## Facet speeds of copper crystals inferred from a fibre texture

### Data and question

Two copper films grow on flat substrates from baths A and B, which differ in their content of an additive. Each film has a fibre texture: one crystal direction is normal to the substrate, and the rotation of the grains about it is random. The poles of a family of planes then lie on rings around the film normal. Let $\chi$ be the polar angle of the innermost $\{100\}$ ring, $\psi$ that of the innermost $\{111\}$ ring, and $U$ the speed at which the summits of the film rise. The following readings are made for this exercise.

| Bath | $\chi$ (degrees) | $\psi$ (degrees) | $U$ (nm/s) |
|---|---|---|---|
| A | 48.6 | 15.5 | 15.1 |
| B | 20.3 | 42.6 | 10.5 |

Each angle has a standard error $\sigma$ of 0.5°, and each $U$ a relative standard error $\varepsilon$ of 2 %. The errors are independent and Gaussian with zero mean. In all formulas angles are in radians.

We seek the facet speeds $V_{100}$ and $V_{111}$ in each bath, their errors, and the facet family on which the change of additive acts.

### From facet speeds to the fibre axis

Each crystal is cubic and grows from a point nucleus at time $t=0$. It is bounded by $\{100\}$ and $\{111\}$ planes that advance along their normals at the constant speeds $V_{100}$ and $V_{111}$. The nuclei are randomly oriented, and the grains do not twin, rotate or recrystallise.

In its cube axes a free crystal occupies the region $|x|,|y|,|z|\le V_{100}t$ and $|x|+|y|+|z|\le\sqrt3\,V_{111}t$. With lengths in units of $V_{111}t/\sqrt3$ this becomes

$$|x|,|y|,|z|\le a,\qquad |x|+|y|+|z|\le 3,\qquad a=\sqrt3\,\frac{V_{100}}{V_{111}}. \tag{1}$$

Let $\mathbf n$ be the unit film normal in these axes. Cubic symmetry lets us choose $n_x\ge n_y\ge n_z\ge0$. The top of the crystal is the point $\mathbf r$ that maximises $\mathbf n\cdot\mathbf r$, and its coordinates can be taken non-negative. Transferring part of their sum to a coordinate with a larger weight $n_i$ cannot lower $\mathbf n\cdot\mathbf r$. We therefore make $x$ as large as (1) allows, then $y$, then $z$, and reach the vertex

$$\mathbf v=\begin{cases}(a,\,a,\,a), & a\le1,\\ (a,\,a,\,3-2a), & 1\le a\le 3/2\quad\text{(branch I)},\\ (a,\,3-a,\,0), & 3/2\le a\le3\quad\text{(branch II)},\\ (3,\,0,\,0), & a\ge3.\end{cases} \tag{2}$$

The same point serves for every $\mathbf n$ in the chosen sector. All vertices are thus symmetry images of $\mathbf v$, and $N=|\mathbf v|$ is the greatest distance from the nucleus:

$$N^2=3+6(a-1)^2\ \ \text{(I)},\qquad N^2=a^2+(3-a)^2\ \ \text{(II)}. \tag{3}$$

The top rises at the speed $V_{111}\,\mathbf n\cdot\mathbf v/\sqrt3$. By the Cauchy–Schwarz inequality this is greatest for $\mathbf n\parallel\mathbf v$, and a free crystal of any other orientation falls behind by a height proportional to $t$. We adopt the selection rule that the slower grains are buried, and take the films to be thick enough for this selection to be complete. Rotation about $\mathbf n$ does not change the height, so the survivors form a fibre texture with axis $\mathbf v$ and summit speed

$$U=\frac{N\,V_{111}}{\sqrt3}. \tag{4}$$

As $a$ increases, the axis passes from $\langle111\rangle$ at $a=1$ through $\langle110\rangle$ at $a=3/2$ to $\langle100\rangle$ at $a=3$.

### From the axis to the readings

The poles nearest to $\mathbf v$ are $[100]$ and $[111]$. On both branches $v_x=a$ and $v_x+v_y+v_z=3$, so

$$\cos\chi=\frac aN,\qquad \cos\psi=\frac{\sqrt3}{N}. \tag{5}$$

Combining (1), (4) and (5) gives

$$V_{100}=U\cos\chi,\qquad V_{111}=U\cos\psi. \tag{6}$$

Let a prime denote $d/da$. From (3), $NN'=6(a-1)$ on branch I and $NN'=2a-3$ on branch II. Differentiating (5) then yields

$$\chi'=-\frac{3(3-2a)}{N^2\sqrt{N^2-a^2}},\qquad \psi'=\frac{3\sqrt2}{N^2}\qquad\text{(I)}, \tag{7}$$

$$\chi'=-\frac{3}{N^2},\qquad \psi'=\frac{\sqrt3\,(2a-3)}{N^2\sqrt{N^2-3}}\qquad\text{(II)}. \tag{8}$$

Hence $\chi$ falls and $\psi$ rises monotonically for $1<a<3$, and either angle determines $a$ in this interval. The branches meet where $\chi$ is 45.0° and $\psi$ is 35.3°. Comparison with the readings puts film A on branch I and film B on branch II.

### Inversion

Solving (5) for $a$ gives

$$a=1+\frac{\tan\psi}{\sqrt2}\ \ \text{(I)},\qquad a=\frac{3}{1+\tan\chi}\ \ \text{(II)}.$$

These single-angle estimates are 1.196 for A and 2.190 for B. To use both readings, now written $\chi_m$ and $\psi_m$, we minimise

$$S(a)=\frac{[\chi_m-\chi(a)]^2+[\psi_m-\psi(a)]^2}{\sigma^2}.$$

The fitted $a$ is the root of

$$\chi'\,(\chi_m-\chi)+\psi'\,(\psi_m-\psi)=0 \tag{9}$$

on the branch already identified. The speeds follow from (6) with the fitted angles $\chi(a)$ and $\psi(a)$.

### How the errors carry through

We work to first order in the errors, with $a$ inside one branch. Let the readings differ from the true angles by $\delta\chi$ and $\delta\psi$. Expanding (9) about the true $a$ gives

$$\delta a=\frac{\chi'\,\delta\chi+\psi'\,\delta\psi}{\chi'^2+\psi'^2},\qquad \sigma_a=\frac{\sigma}{\sqrt{\chi'^2+\psi'^2}}. \tag{10}$$

The fit absorbs the component of $(\delta\chi,\delta\psi)$ along $(\chi',\psi')$. The perpendicular component remains and has variance $\sigma^2$. The minimum $S_{\min}$ therefore follows a chi-squared distribution with one degree of freedom and mean 1, and it tests whether the axis lies on the path (2).

By (5) and (6), $V_{100}=Ua/N$ and $V_{111}=\sqrt3\,U/N$. Logarithmic differentiation gives

$$\frac{\delta V_{100}}{V_{100}}=\frac{\delta U}{U}+p\,\delta a,\qquad \frac{\delta V_{111}}{V_{111}}=\frac{\delta U}{U}+q\,\delta a,$$

with $q=-N'/N$ and $p=q+1/a$. Since $\delta U$ and $\delta a$ are independent, the relative standard errors of the speeds and their correlation coefficient are

$$e_{100}=\sqrt{\varepsilon^2+p^2\sigma_a^2},\qquad e_{111}=\sqrt{\varepsilon^2+q^2\sigma_a^2},\qquad \rho=\frac{\varepsilon^2+pq\,\sigma_a^2}{e_{100}\,e_{111}}. \tag{11}$$

### Results

| Quantity | Bath A | Bath B |
|---|---|---|
| $a$ | 1.195 ± 0.006 | 2.196 ± 0.014 |
| Axis $\mathbf v$ | (1.19, 1.19, 0.61) | (2.20, 0.80, 0) |
| $S_{\min}$ | 0.36 | 0.74 |
| $V_{100}$ (nm/s) | 10.04 ± 0.20 | 9.86 ± 0.20 |
| $V_{111}$ (nm/s) | 14.56 ± 0.29 | 7.78 ± 0.16 |
| $\rho$ | 0.97 | 0.95 |

Both values of $S_{\min}$ are below 1, so the readings are consistent with the model. Both values of $a$ lie more than ten standard errors from the ends of their branches, as the premise of (10) requires.

The ring angles $\chi$ and $\psi$ from (5) are plotted against $a$, with the readings of each bath placed at its fitted value, 1.195 for A and 2.196 for B. In each bath a single $a$ brings both readings close to their curves. The films lie on opposite sides of the $\langle110\rangle$ fibre at $a=3/2$, where branches I and II meet and both curves have a kink.

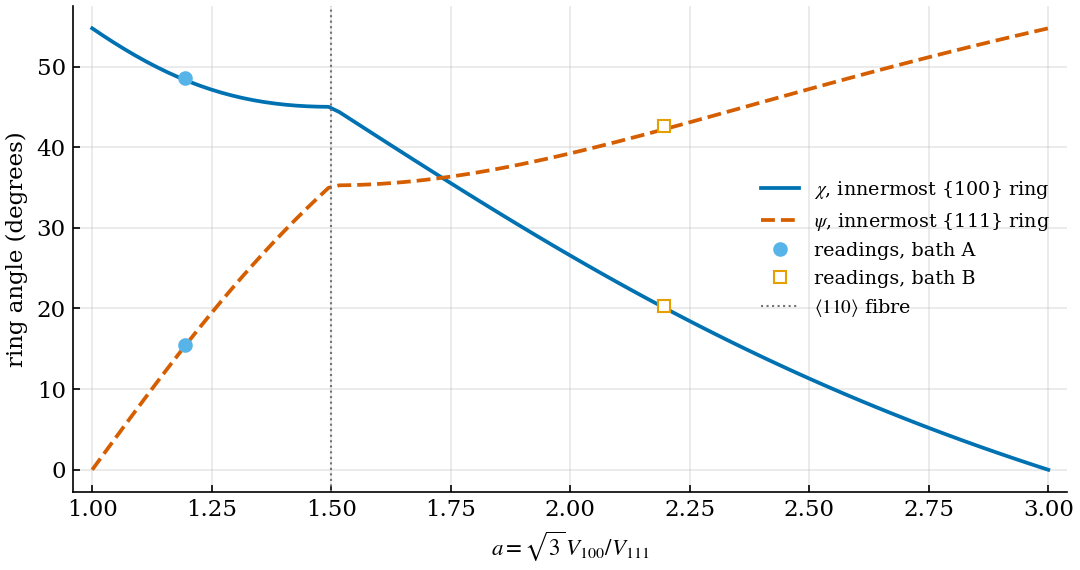

The error of $U$ supplies most of the variance of each speed, which makes $\rho$ close to 1. It cancels in the ratio of the two speeds, whose relative variance is

$$e_{100}^2+e_{111}^2-2\rho\,e_{100}e_{111}=\frac{\sigma_a^2}{a^2}.$$

The baths are measured independently, so relative errors add in quadrature when they are compared:

- $V_{100}^{\mathrm B}/V_{100}^{\mathrm A}$ = 0.982 ± 0.028,
- $V_{111}^{\mathrm B}/V_{111}^{\mathrm A}$ = 0.534 ± 0.015.

Within the model, the change of additive slows the $\{111\}$ facets to about half their speed and leaves the $\{100\}$ speed unchanged within one standard error. A calibration factor common to both readings of $U$ would cancel from these ratios and from $a$. Starting from bath A at fixed $V_{100}$, a $\langle110\rangle$ fibre requires $V_{111}$ to be multiplied by $2a/3$, which is 0.797 ± 0.004.

### What the readings can determine

As $a\to3/2$, the slope $\chi'$ vanishes on branch I and $\psi'$ vanishes on branch II. Each ring taken by itself thus loses its first-order sensitivity on one side of $\langle110\rangle$. With both rings, $\sigma_a$ in (10) stays finite and tends to $3\sigma/(2\sqrt2)$ from below and to $3\sigma/2$ from above.

Outside $1<a<3$ the direction of $\mathbf v$ no longer depends on $a$. A $\langle111\rangle$ fibre corresponds to cubes, and (2) and (4) give $V_{100}=U/\sqrt3$ with the bound $V_{111}\ge U$. A $\langle100\rangle$ fibre corresponds to octahedra and gives $V_{111}=U/\sqrt3$ with $V_{100}\ge U$. In these two cases the readings fix the speed of the facets that are present and set a lower bound on the speed of those that are absent.